# Appendix A. Attraction between droplets and the free-molecular self-preserving law

The free-molecular coagulation law rests on the assumption that two droplets move on straight lines until they touch. Here that assumption is replaced by van der Waals attraction. The exponents of the law survive, and the prefactor acquires a first correction proportional to the square root of the Hamaker constant.

## A.1 The law and the place of the assumption

The premises are the following.

1. The aerosol is uniform and dilute, with uncorrelated binary collisions. Its temperature $T$ and volume fraction $\phi$ are constant.
2. The droplets are uncharged spheres of density $\rho$. Every contact merges two of them into one sphere before the next collision.
3. Droplet velocities are Maxwellian at $T$, and the carrier gas does not act on a pair during an encounter.
4. Droplets exert no force on each other before contact.

Let $n(v,t)$ be the number density per unit droplet volume $v$, with total $N$, mean volume $\bar v=\phi/N$ and second moment $M_2=\int v^2n\,dv$. The kernel $\beta(u,v)$ is the rate coefficient for collisions between volumes $u$ and $v$. Each collision removes one droplet and raises the sum of squared volumes by $2uv$, so

$$\frac{dN}{dt}=-\frac12N^2\langle\beta\rangle,\qquad \frac{dM_2}{dt}=N^2\langle uv\,\beta\rangle. \tag{A1}$$

Angle brackets denote an average over volumes drawn independently from $n/N$.

A pair with radii $r_1$ and $r_2$ has contact distance $R=r_1+r_2$ and reduced mass $m_r=\rho uv/(u+v)$. Let $\sigma$ be its collision cross-section at relative kinetic energy $E=\varepsilon k_BT$. The Maxwell average of cross-section times relative speed is

$$\beta=\beta_0W,\qquad \beta_0=\pi R^2\sqrt{\frac{8k_BT}{\pi m_r}},\qquad W=\int_0^\infty\varepsilon\,e^{-\varepsilon}\,\frac{\sigma}{\pi R^2}\,d\varepsilon. \tag{A2}$$

Premise 4 enters at this point: it sets $\sigma=\pi R^2$ and hence $W=1$. In terms of volumes,

$$\beta_0=K\left(\frac1u+\frac1v\right)^{1/2}\left(u^{1/3}+v^{1/3}\right)^2,\qquad K=\left(\frac{3}{4\pi}\right)^{1/6}\sqrt{\frac{6k_BT}{\rho}}. \tag{A3}$$

This kernel is homogeneous of degree $2/3-1/2=1/6$ in volume.

We consider self-preserving solutions, $n=(N/\bar v)\,\psi(v/\bar v)$, with a time-independent shape $\psi$ for which the averages in (A1) are finite. For any kernel of degree $1/6$ they give $\langle\beta\rangle=\alpha K\bar v^{1/6}$, with a constant pure number $\alpha$. The first of equations (A1) becomes $dN/dt=-\tfrac12\alpha K\phi^{1/6}N^{11/6}$. With $t$ measured from the instant at which $\bar v$ extrapolates to zero, its solution is

$$N=\phi^{-1/5}\left(\frac{5}{12}\alpha Kt\right)^{-6/5},\qquad d=\left(\frac6\pi\right)^{1/3}\left(\frac{5}{12}\alpha K\phi t\right)^{2/5}, \tag{A4}$$

where $d$ is the diameter of a droplet of mean volume. The degree of the kernel fixes the exponents, and its dependence on the size ratio of the pair enters through $\alpha$.

## A.2 Capture in the van der Waals potential

In place of premise 4, let the droplets attract through non-retarded, pairwise additive dispersion forces, with a Hamaker constant $A$ independent of size. They remain undeformed until contact and move classically. Hamaker's potential for spheres at centre distance $r$ is

$$V=-\frac A6\left[\frac{2r_1r_2}{r^2-R^2}+\frac{2r_1r_2}{r^2-(r_1-r_2)^2}+\ln\frac{r^2-R^2}{r^2-(r_1-r_2)^2}\right]. \tag{A5}$$

Define a separation variable, a size-ratio parameter and a strength:

$$z=\frac{r^2-R^2}{4r_1r_2},\qquad c=\frac{R^2}{4r_1r_2}\ge1,\qquad a=\frac{A}{12k_BT}. \tag{A6}$$

Contact is at $z=0$, equal droplets have $c=1$, and $r^2=R^2(1+z/c)$. The potential becomes $V=-(A/12)f(z)$, with

$$f(z)=\frac1z+\frac1{1+z}+2\ln\frac{z}{1+z},\qquad f'(z)=-\frac{1}{z^2(1+z)^2}. \tag{A7}$$

The function $f$ decreases monotonically and behaves as $1/(3z^3)$ at large $z$, so it is positive throughout.

For impact parameter $b$, conservation of energy and angular momentum leaves a radial kinetic energy $E-V-Eb^2/r^2$. The pair reaches contact if this stays positive for all $r>R$, that is, if $b^2$ is below the minimum of $r^2(1-V/E)$. The cross-section is $\pi$ times that minimum:

$$S(\varepsilon)\equiv\frac{\varepsilon\,\sigma}{\pi R^2}=\min_{z>0}\left(1+\frac zc\right)\bigl[\varepsilon+af(z)\bigr]. \tag{A8}$$

The derivative with respect to $z$ of the expression being minimised is $[\varepsilon-aq(z)]/c$, where

$$q(z)=\frac{z+c}{z^2(1+z)^2}-f(z),\qquad q'(z)=-\frac{2}{z^2(1+z)^2}\left[\frac cz+\frac{z+c}{1+z}\right]. \tag{A9}$$

Thus $q$ falls monotonically from infinity at contact to zero at large separation. Each energy has a single minimum, at the point $z_*(\varepsilon)$ that solves $aq(z_*)=\varepsilon$. This point is the top of the centrifugal barrier for the trajectory that separates capture from escape.

The thermal average can be taken without solving for $z_*$. Because (A8) is stationary in $z$ at the minimum, $dS/d\varepsilon=1+z_*/c$. Moreover $S\to0$ as $\varepsilon\to0$, since $zf(z)$ vanishes at large $z$. Integration by parts in (A2) therefore gives

$$W=\int_0^\infty e^{-\varepsilon}S\,d\varepsilon=1+\frac1c\int_0^\infty e^{-\varepsilon}z_*(\varepsilon)\,d\varepsilon.$$

Now $z_*(\varepsilon)$ is the length of the interval of $z$ on which $aq(z)>\varepsilon$. Writing that length as an integral over $z$ and integrating over $\varepsilon$ first yields

$$W(a,c)=1+\frac1c\int_0^\infty\left[1-e^{-aq(z)}\right]dz. \tag{A10}$$

The droplet sizes appear in (A10) through $c$, which is unchanged when both volumes are multiplied by the same factor. The kernel $\beta_0W$ consequently has degree $1/6$ at every strength $a$. Its self-preserving solutions obey (A4) with the same exponents and a new value of $\alpha$.

## A.3 The first correction to the kernel

Near contact $q\simeq c/z^2$. Expanding the exponential in (A10) in powers of $a$ would therefore give a divergent integral at first order. Instead put $z=\sqrt{ac}\,\xi$, so that $aq\to1/\xi^2$ as $a\to0$ at fixed $\xi$.

Since $f>0$ and $z+c\le c(1+z)$, the inequality $0<q<c/z^2$ holds for all $z$. The integrand is thus bounded by its own limit, $1-e^{-1/\xi^2}$, whose integral over positive $\xi$ is $\sqrt\pi$. Dominated convergence gives

$$W=1+\sqrt{\frac{\pi a}{c}}+o\!\left(\sqrt a\right),\qquad 1<W<1+\sqrt{\frac{\pi a}{c}}. \tag{A11}$$

The first correction is of order $\sqrt A$, and it is also an upper bound on $W-1$ at every positive strength.

The square root comes from the position of the barrier. For weak attraction $z_*\simeq\sqrt{ac/\varepsilon}$, and (A8) becomes $\sigma/\pi R^2\simeq1+2\sqrt{a/(c\varepsilon)}$. Half of this increase arises because the barrier lies outside the contact distance, and half because trajectories bend inwards before they reach it. Averaging with the weight $\varepsilon e^{-\varepsilon}$ recovers (A11).

Multiplication by $\beta_0$ gives the leading addition to the kernel,

$$\beta-\beta_0\simeq\pi R^2\sqrt{\frac{2A}{3m_rc}}, \tag{A12}$$

which is independent of temperature at fixed $A$ and $\rho$.

## A.4 The first correction to the growth law

The constant $\alpha$ depends on the shape $\psi$, which can itself respond to the attraction. To evaluate it we add one premise, a lognormal closure: $\ln v$ is taken to be normally distributed, with mean $\mu$ and variance $s^2$ governed by (A1) at fixed $\phi$. The values of $\alpha$ below, with and without attraction, belong to this closure.

Write $u=ge^{3y}$ and $v=ge^{-3y}$. Then $\ln g$ and $y$ are independent normal variables. The first has mean $\mu$ and variance $s^2/2$, and the second has mean zero and variance $s^2/18$. In these variables $c=\cosh^2y$ and

$$\beta=Kg^{1/6}B(y)\,W(a,\cosh^2y),\qquad B(y)=4\cosh^2y\,\sqrt{2\cosh3y}. \tag{A13}$$

Because $uv=g^2$, the average over $y$ cancels in the ratio

$$\frac{\langle uv\,\beta\rangle}{\langle\beta\rangle}=\frac{\langle g^{13/6}\rangle}{\langle g^{1/6}\rangle}=e^{2\mu+7s^2/6}.$$

A lognormal distribution has $M_2=Ne^{2\mu+2s^2}$ and $NM_2/\phi^2=e^{s^2}$. Taking the logarithmic derivative of the last relation and using (A1), we find

$$\frac{ds^2}{dt}=N\langle\beta\rangle\left(e^{-5s^2/6}-\frac12\right). \tag{A14}$$

The variance relaxes to $s^2=\tfrac65\ln2$, which corresponds to a geometric standard deviation in diameter of $e^{s/3}$ = 1.355. This fixed point does not contain $W$. Within the closure, attraction speeds up the approach to the self-preserving width and leaves that width unchanged.

At the fixed point $y$ has variance $(\ln2)/15$. With $\bar v=e^{\mu+s^2/2}$ one finds $\langle g^{1/6}\rangle=2^{-11/120}\,\bar v^{1/6}$, and therefore

$$\alpha=\alpha_0\overline W,\qquad \alpha_0=2^{-11/120}\langle B\rangle,\qquad \overline W=\frac{\langle BW\rangle}{\langle B\rangle}. \tag{A15}$$

Quadrature gives $\alpha_0$ = 6.18. Inserting (A11) gives the first correction,

$$\overline W\simeq1+\kappa\sqrt{\pi a},\qquad \kappa=\frac{\langle B/\cosh y\rangle}{\langle B\rangle}, \tag{A16}$$

with $\kappa$ = 0.972. Since $B$ is positive, this expression is an upper bound on $\overline W$.

Let $d_0$ and $N_0$ be the predictions without attraction at the same $\phi$ and $t$. From (A4),

$$\frac{d}{d_0}=\overline W^{\,2/5}\simeq1+C\sqrt{\frac{A}{k_BT}},\qquad \frac{N}{N_0}=\overline W^{\,-6/5}\simeq1-3C\sqrt{\frac{A}{k_BT}}, \tag{A17}$$

where $C=\tfrac25\kappa\sqrt{\pi/12}$ = 0.199. The powers of $\overline W$ hold at any strength, and the linearised forms are their limits for $a\to0$.

## A.5 Size of the correction for model copper droplets

Take a model aerosol of copper droplets in a precursor decomposition zone at 1400 K, with the precursor already consumed so that $\phi$ is constant. Its assumed parameters are a droplet density of 8000 kg/m³, a Hamaker constant of 3 × 10⁻¹⁹ J, a volume fraction of 10⁻⁸ and a coagulation time of 0.1 s. The results that follow are those of this model.

These values give $A/k_BT$ = 15.5 and $a$ = 1.29. The first table compares the first correction with the full integral (A10) for equal droplets, at three weaker attractions and at the model value.

| $a$ | First correction $\sqrt{\pi a}$ | $W-1$ from (A10) | Ratio of the two |
|---|---|---|---|
| 0.001 | 0.0560 | 0.0513 | 1.09 |
| 0.01 | 0.177 | 0.147 | 1.20 |
| 0.1 | 0.560 | 0.396 | 1.41 |
| 1.29 | 2.02 | 1.09 | 1.84 |

The ratio grows down the table, and at the model value the first correction exceeds the uncorrected term, which is 1. The barrier position accounts for the overestimate. For equal droplets at $E=k_BT$ it lies at $z_*$ = 0.76, a gap between the surfaces of 0.33 droplet diameters. There $q$ is 0.45 times the near-contact form $c/z^2$ on which (A11) is built. At this strength (A16) serves as a bound, and the size of the effect follows from (A10).

The full integral lies close to the first correction at weak attraction and falls progressively further below it as $a$ grows. The figure shows $W-1$ for equal droplets ($c=1$) on logarithmic axes, where the bound $\sqrt{\pi a}$ is a straight line of slope $1/2$. The points are values of (A10) at the three weaker attractions of the table, at the model value $a$ = 1.29, which the vertical line marks, and at half and twice that value.

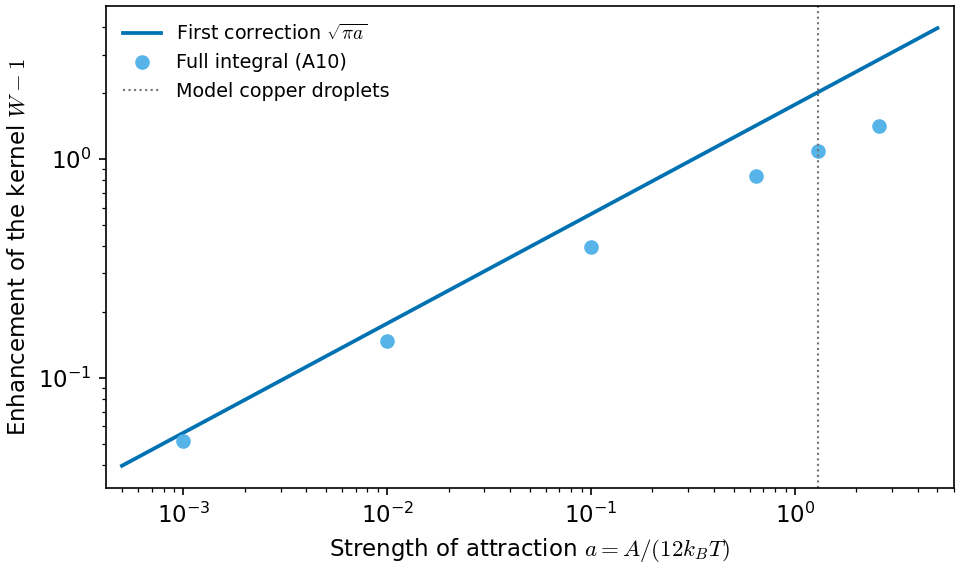

The full integral gives $W$ = 2.09, 2.00 and 1.47 for radius ratios of 1, 2 and 10. For equal droplets, halving the assumed Hamaker constant lowers $W$ to 1.84, and doubling it raises $W$ to 2.42. The second table gives the average over the size distribution and the resulting state of the aerosol at 0.1 s, calculated from (A4) and (A15) without linearising in $\overline W$.

| Kernel | $\overline W$ | $\alpha$ | $d$ (nm) | $N$ (cm⁻³) |
|---|---|---|---|---|
| No attraction | 1 | 6.18 | 11.2 | 1.36 × 10¹⁰ |
| First correction, (A16) | 2.96 | 18.3 | 17.3 | 3.71 × 10⁹ |
| Full integral, (A10) | 2.05 | 12.6 | 14.9 | 5.78 × 10⁹ |

In the model, attraction about doubles the collision rate at a given size distribution. At a given time it raises the diameter by 33 %, against the upper bound of 54 % set by the first correction, and it lowers the number density to 0.42 times its uncorrected value. A given diameter is reached in 0.49 times the uncorrected time.

These ratios depend on $A/k_BT$ and are independent of $\rho$, $\phi$ and $t$, so the correction persists as the droplets grow under premises 1 to 3. A slope of $2/5$ in a plot of $\ln d$ against $\ln t$ therefore does not test premise 4. Because $d$ depends on the product $\alpha\phi t$, a volume fraction inferred from the model's diameter and time with the force-free kernel would be too large by the factor $\overline W$ = 2.05.